# The fold at the HNC no-solution boundary

**Three groups.** Hard spheres of diameter $\sigma$ and number density $\rho$ attract through $u=-\varepsilon(\sigma/r)e^{-\lambda(r/\sigma-1)}$ for $r>\sigma$. With $\sigma$, $\varepsilon$ and $\varepsilon/k_B$ as units, three parameters remain: $T$, $\lambda$ and $\eta=\pi\rho/6$. For the total and direct correlation functions $h$ and $c$, with $\gamma=h-c$, the Ornstein–Zernike equation and hypernetted-chain (HNC) closure read

$$F\equiv\gamma-\rho\,c*(c+\gamma)=0,\qquad c=e^{\gamma-u/T}-1-\gamma .$$

The reduced compressibility is $\chi=1/[1-\rho\hat c(0)]$; the star denotes convolution, the hat Fourier transformation.

**Why a square root.** Fix $\eta$, $\lambda$ and a finite radial grid. Suppose that at a solution $(\gamma_0,T_0)$ with $\rho\hat c(0)<1$ the Jacobian $F_\gamma$ has a simple zero eigenvalue, with left and right null vectors $p$ and $v$. Put $\gamma-\gamma_0=sv+O(s^2,T-T_0)$. Projection on $p$ removes the term linear in $s$:

$$A(T-T_0)+\tfrac12Bs^2+\dots=0,\qquad A=p\cdot F_T,\quad B=p\cdot F_{\gamma\gamma}[v,v].$$

If $AB<0$ and $v\cdot\nabla_\gamma\chi\ne0$,

$$\chi=\chi_0\pm a(T-T_0)^{1/2}+O(T-T_0),\qquad a=|v\cdot\nabla_\gamma\chi|\sqrt{-2A/B}.$$

Thus $d\chi/dT$ diverges at finite $\chi_0$, and below $T_0$ the two solutions are complex conjugates. A spinodal would require $1/\chi=0$.

**A solvable model.** Outside the core, $c=-u/T+h-\ln(1+h)=-u/T+h^2/2+\dots$. Assume that the core contributes the constant Percus–Yevick value $\Gamma=(1+2\eta)^2/(1-\eta)^4$ to $1-\rho\hat c$. The moments of the tail give $\rho\hat u=-\Gamma T_s(1-\ell^2k^2+\dots)$, with

$$T_s=\frac{24\eta(1+\lambda)}{\Gamma\lambda^2},\qquad \ell^2=\frac1{\lambda^2}+\frac{\lambda+3}{6(\lambda+1)}.$$

Truncate at $k^2$, freeze that coefficient at $T_s$, and replace the transform of $h^2/2$ by its integral over all space:

$$1-\rho\hat c(k)=\Gamma t+\Gamma\ell^2k^2-\frac\rho2\int h^2\,d^3r,\qquad t=1-\frac{T_s}T.$$

Take for $h$ the pole term $e^{-\kappa r}/(4\pi\rho\Gamma\ell^2r)$, where $\kappa^{-2}=\Gamma\ell^2\chi$. Everything below belongs to this model. Integration gives

$$\Gamma t=\frac1\chi+\frac{\sqrt\chi}{96\eta\,\Gamma^{3/2}\ell^3}.$$

The last term forbids infinite $\chi$. The minimum of the right side is the fold, provided $t_0<1$:

$$\chi_0=\Gamma\ell^2(192\eta)^{2/3},\qquad t_0=\frac3{\Gamma\chi_0},\qquad T_0=\frac{T_s}{1-t_0}.$$

**One curve.** With $y=(\chi_0/\chi)^{1/2}$ and $\tau=t/t_0$, all parameters collapse into $3\tau=y^2+2/y$. This cubic has discriminant $108(\tau^3-1)$, so its two positive roots turn complex for $\tau<1$. The third, negative root describes a growing $h$ and is rejected.

**Near the fold.** Inverting $\delta\equiv\tau-1=(y-1)^2-\tfrac23(y-1)^3+\dots$ gives

$$\frac\chi{\chi_0}=1\pm2\sqrt\delta+\tfrac73\delta+\dots,\qquad a=2\chi_0\sqrt{\frac{1-t_0}{t_0T_0}}.$$

The linear term matches the square root at $\delta=36/49$, which defines the crossover $T_\times=T_s/(1-85t_0/49)$, provided $t_0<49/85$.

**Far from it.** For $1\ll\tau<1/t_0$, iteration about either dominant term yields

$$\chi_-=\frac{1+2(3\tau)^{-3/2}+\dots}{\Gamma t},\qquad \chi_+=\frac{9\tau^2\chi_0}4\left[1-\frac8{(3\tau)^3}+\dots\right].$$

The lower branch extrapolates to an apparent spinodal at $T_s$, but ends at $T_0>T_s$.

The plot below shows the temperature at which the model has a given $\chi$, for $\eta$ = 0.15 and $\lambda$ = 1.8. The branches $\chi_-$ (left) and $\chi_+$ (right) meet at the minimum, $T_0$ = 1.013 and $\chi_0$ = 18.1, and the square-root law $\chi=\chi_0\pm a(T-T_0)^{1/2}$ follows them only near this fold. The extrapolation $\chi=1/(\Gamma t)$ of the lower branch instead continues below $T_0$, where the model has no real solution, and approaches $T_s$ = 0.9610 as $\chi\to\infty$.

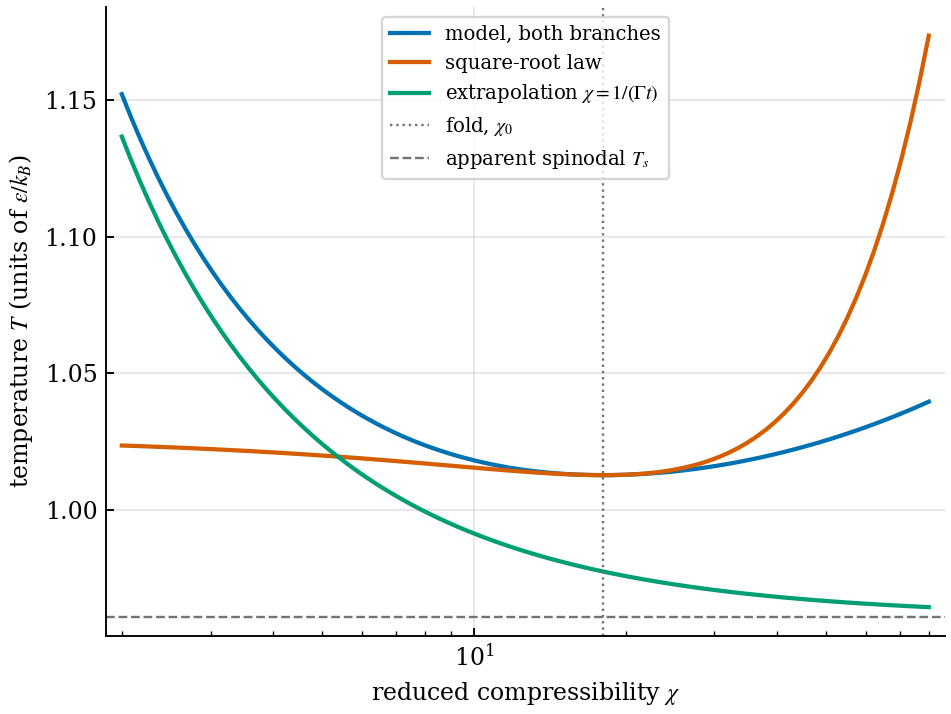

**Range.** For small $\lambda$, $\ell^2=\lambda^{-2}+\tfrac12+\dots$; hence $\chi_0\propto\lambda^{-2}$ and $T_0/T_s-1\propto\lambda^2$. For large $\lambda$, $\ell^2=\tfrac16+1/(3\lambda)+\dots$, and $\chi_0$ saturates. The leading terms cross at $\lambda=\sqrt6$.

**Density.** At small $\eta$, $\chi_0\propto\eta^{2/3}(1+8\eta+\dots)$. Increasing $\eta$ raises $\chi_0$ and lowers $t_0$. At $\lambda$ = 1.8, the premise $t_0<1$ requires $\eta$ > 0.0293.

**Numbers.** At $\eta$ = 0.15, $\chi_0$ saturates at 5.07 for large $\lambda$, and the model gives:

| $\lambda$ | $T_s$ | $T_0$ | $T_\times$ | $\chi_0$ | $a$ |
|---|---|---|---|---|---|
| 0.2 | 33.36 | 33.40 | 33.43 | 774 | 7740 |
| 1.8 | 0.9610 | 1.013 | 1.055 | 18.1 | 155 |
| 10 | 0.1223 | 0.1434 | 0.1643 | 6.30 | 80.0 |